# Appendix: Finite transition length in the mean Nusselt number of a flat plate

## Result and conventions

A flat plate of length $L$ and uniform temperature lies parallel to a stream of constant speed $U$. The fluid has constant kinematic viscosity $\nu$, conductivity $k$ and Prandtl number $\mathrm{Pr}$. Distance $x$ runs from the leading edge, and

$$r=\frac{Ux}{\nu},\qquad r_L=\frac{UL}{\nu},\qquad \mathrm{Nu}_x=\frac{h(x)\,x}{k},\qquad \mathrm{Nu}_L=\frac{\bar h L}{k},\qquad \bar h=\frac1L\int_0^L h\,dx .$$

The mean is therefore taken over the heat transfer coefficient $h$, which gives

$$\mathrm{Nu}_L=\int_0^{r_L}\frac{\mathrm{Nu}_x}{r}\,dr. \tag{A1}$$

Two local laws are taken as premises, one for laminar and one for turbulent flow:

$$\mathrm{Nu}_x^{\rm lam}=a\,r^{1/2}\,\mathrm{Pr}^{1/3},\qquad \mathrm{Nu}_x^{\rm turb}=b\,r^{4/5}\,\mathrm{Pr}^{1/3}, \tag{A2}$$

with $a=$ 0.332 and $b=$ 0.0296. Both measure $r$ from the leading edge. If the flow switches from the first law to the second at the single value $r_c$, and $r_L>r_c$, then (A1) gives

$$\frac{\mathrm{Nu}_L}{\mathrm{Pr}^{1/3}}=\int_0^{r_c}a\,r^{-1/2}dr+\int_{r_c}^{r_L}b\,r^{-1/5}dr=\frac{5b}{4}\,r_L^{4/5}-A(r_c), \tag{A3}$$

$$A(r)=\frac{5b}{4}\,r^{4/5}-2a\,r^{1/2}. \tag{A4}$$

For $r_c=$ 500000 this is

$$\mathrm{Nu}_L=\left(0.037\,r_L^{4/5}-871\right)\mathrm{Pr}^{1/3}. \tag{A5}$$

## Where the assumption enters

The assumption examined here is that transition takes no length: the turbulent law holds in full immediately downstream of $r_c$. It enters (A3) as the common limit $r_c$ of the two integrals. The first term of (A5) does not contain $r_c$, so the assumption acts through the subtracted constant alone.

To drop it, let $\gamma(r)$ be the fraction of time for which the flow at $r$ is turbulent, and let the time-averaged coefficient be the weighted mean of the two laws:

$$\mathrm{Nu}_x=(1-\gamma)\,\mathrm{Nu}_x^{\rm lam}+\gamma\,\mathrm{Nu}_x^{\rm turb}. \tag{A6}$$

The function $\gamma$ is continuous, piecewise differentiable and nowhere decreasing. It is zero up to $r_c$, which now marks the onset of transition, and it reaches one before the trailing edge. The two local laws are left unchanged, so that the transition length is the one feature that differs from (A3).

## The constant becomes an average

Write $g$ for the difference between the two integrands in (A3):

$$g(r)=b\,r^{-1/5}-a\,r^{-1/2}=A'(r). \tag{A7}$$

The last equality follows by differentiating (A4). Inserting (A6) in (A1) gives

$$\frac{\mathrm{Nu}_L}{\mathrm{Pr}^{1/3}}=2a\,r_L^{1/2}+\int_0^{r_L}\gamma(r)\,A'(r)\,dr .$$

Integrate by parts. The boundary term at zero vanishes, and at $r_L$ it equals $A(r_L)$ because $\gamma(r_L)=1$. Its laminar part cancels $2a\,r_L^{1/2}$, which leaves

$$\frac{\mathrm{Nu}_L}{\mathrm{Pr}^{1/3}}=\frac{5b}{4}\,r_L^{4/5}-\langle A\rangle,\qquad \langle A\rangle=\int_{r_c}^{r_L}A(r)\,\gamma'(r)\,dr. \tag{A8}$$

The derivative $\gamma'$ is non-negative and integrates to one. It acts as a probability density for the switching point. A gradual transition thus gives the same mean Nusselt number as a set of abrupt transitions whose positions are distributed with density $\gamma'$.

## The first correction

Expand $A$ about the onset:

$$\langle A\rangle=A(r_c)+g(r_c)\,m_1+\tfrac12\,g'(r_c)\,m_2+\dots,\qquad m_n=\int_{r_c}^{r_L}(r-r_c)^n\gamma'(r)\,dr. \tag{A9}$$

Let $S$ be the loss, that is, the value (A3) minus the value (A8). Its leading term is

$$S_1=\mathrm{Pr}^{1/3}\,g(r_c)\,m_1=\left[\mathrm{Nu}_x^{\rm turb}-\mathrm{Nu}_x^{\rm lam}\right]_{r_c}\frac{m_1}{r_c}. \tag{A10}$$

The first correction is the jump in local Nusselt number at onset, multiplied by the mean delay of the switching point as a fraction of $r_c$. Another integration by parts shows what the delay measures:

$$m_1=\int_{r_c}^{r_L}(1-\gamma)\,dr .$$

In units of length, $\delta=m_1\nu/U$ is the length of turbulent flow that the abrupt model counts but the plate lacks. Dividing (A10) by $L/k$ gives the loss in mean coefficient, $(h_{\rm turb}-h_{\rm lam})\,\delta/L$, with both coefficients taken at onset.

The sign and an upper bound follow from the shape of $A$. From (A7), $g$ is positive for $r>(a/b)^{10/3}$, which is 3160. Its derivative,

$$g'(r)=-\frac b5\,r^{-6/5}+\frac a2\,r^{-3/2}, \tag{A11}$$

is negative for $r>(5a/2b)^{10/3}$, which is 6.70 × 10⁴. Both thresholds lie below $r_c$. Beyond onset $A$ therefore rises and is concave, so it lies between $A(r_c)$ and its tangent at $r_c$. Averaging with $\gamma'$ gives

$$0\le S\le S_1 \tag{A12}$$

for every $\gamma$ admitted above. A finite transition length starting at $r_c$ lowers the mean Nusselt number, and the first correction is an upper bound on the loss.

## A linear ramp

Let $\gamma$ rise linearly from zero at $r_c$ to one at $r_c+D$, with $r_c+D<r_L$. The density is $1/D$ on this interval, so $m_1=D/2$ and $m_2=D^2/3$. Equation (A9) becomes

$$\langle A\rangle=A(r_c)+\frac{D}{2}\,g(r_c)+\frac{D^2}{6}\,g'(r_c)+\dots \tag{A13}$$

The average also has a closed form:

$$\langle A\rangle=\frac{B(r_c+D)-B(r_c)}{D},\qquad B(r)=\frac{25b}{36}\,r^{9/5}-\frac{4a}{3}\,r^{3/2}, \tag{A14}$$

where $B'=A$. It gives the full loss $S=\mathrm{Pr}^{1/3}\left[\langle A\rangle-A(r_c)\right]$, against which the first correction can be compared.

## Size on a telecom cabinet wall

A cabinet wall 1 m long in the flow direction is swept by air at 15 m/s. The air is represented by a model gas with assumed properties: $\nu=$ 16 mm²/s, $\mathrm{Pr}=$ 0.7 and $k=$ 0.026 W/(m K). The ramp width is also assumed, $D=$ 200000. The results below belong to this model.

The plate Reynolds number is $r_L=$ 9.38 × 10⁵. Onset lies 0.533 m from the leading edge, and the ramp ends at 0.747 m, upstream of the trailing edge. With abrupt transition, (A5) gives $\mathrm{Nu}_L=$ 1195.

At onset the local Nusselt number would jump by 744. The mean delay is $m_1/r_c=$ 0.20, corresponding to a missing turbulent length of 0.107 m. Equation (A10) then gives

$$S_1=149,$$

or 12.5 percent of the abrupt value. The closed form (A14) gives $S=$ 147, so the first correction overstates the loss by 1.5 percent of $S$. The corrected mean Nusselt number is 1048.

Between $x/L=$ 0.533 and 0.747 the local coefficient $h$ of the linear ramp lies below that of the abrupt transition, while elsewhere the two curves coincide. Both are plotted along the cabinet wall for $U=$ 15 m/s, with $D=$ 200000 for the ramp. The area between them is the loss in mean coefficient, 3.81 W/(m² K).

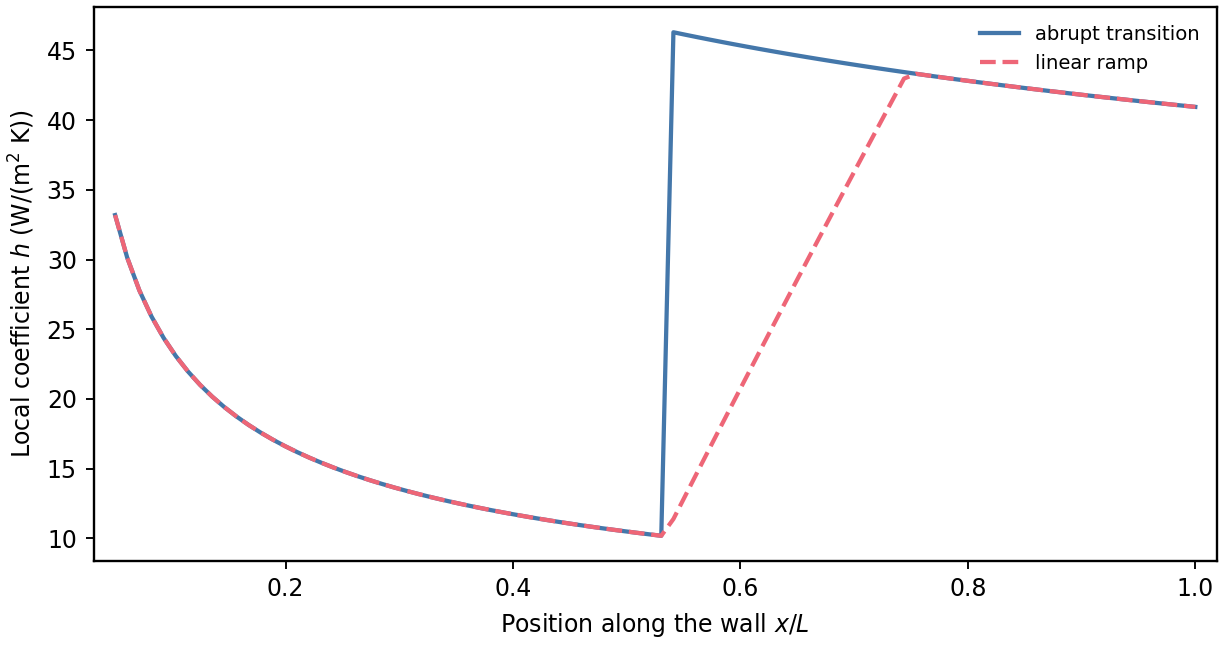

The same calculation for two further assumed widths shows how the loss grows with $D$:

| Ramp width $D$ | End of ramp (m) | $S_1$ | $S$ from (A14) | $S$ relative to abrupt $\mathrm{Nu}_L$ (%) |
|---:|---:|---:|---:|---:|
| 100000 | 0.640 | 74.4 | 73.8 | 6.18 |
| 200000 | 0.747 | 149 | 147 | 12.3 |
| 400000 | 0.960 | 298 | 290 | 24.2 |

For the middle row, the mean coefficient falls from 31.1 to 27.3 W/(m² K). Let the wall remain isothermal and shed an assumed mean flux of 500 W/m² by convection alone. Its excess temperature over the air, $\Delta T=q/\bar h$, then rises from 16.1 K to 18.3 K.

The absolute loss does not depend on $r_L$ once the ramp fits on the plate, whereas the mean Nusselt number grows with $r_L$. The relative loss therefore falls as the plate Reynolds number rises. Doubling the air speed at fixed $r_c$ and $D$ reduces it from 12.3 to 5.53 percent.

## Delay and width separated

The loss combines two effects: the mean switching point moves downstream, and switching is spread about that mean. Expanding $A$ about $\bar r=r_c+m_1$ removes the linear term:

$$\langle A\rangle=A(\bar r)+\tfrac12\,g'(\bar r)\,\sigma^2+\dots,\qquad \sigma^2=m_2-m_1^2. \tag{A15}$$

For the linear ramp $\sigma^2=D^2/12$. Since $g'(\bar r)$ is negative, spreading at fixed mean position raises the Nusselt number slightly. With $D=$ 200000, the quadratic term raises $\mathrm{Nu}_L$ by 0.49, compared with the total loss of 147.

The shift of the mean switching point thus accounts for the correction at leading order. Formula (A3) absorbs it when $r_c$ is replaced by $\bar r$. On the cabinet wall, $\bar r=$ 6.00 × 10⁵ changes the subtracted constant from 871 to 1037, and the resulting $\mathrm{Nu}_L$ differs from the closed-form ramp result by 0.49. If the stated transition value denotes the mean switching point, the linear correction vanishes; if it denotes the onset, (A10) applies.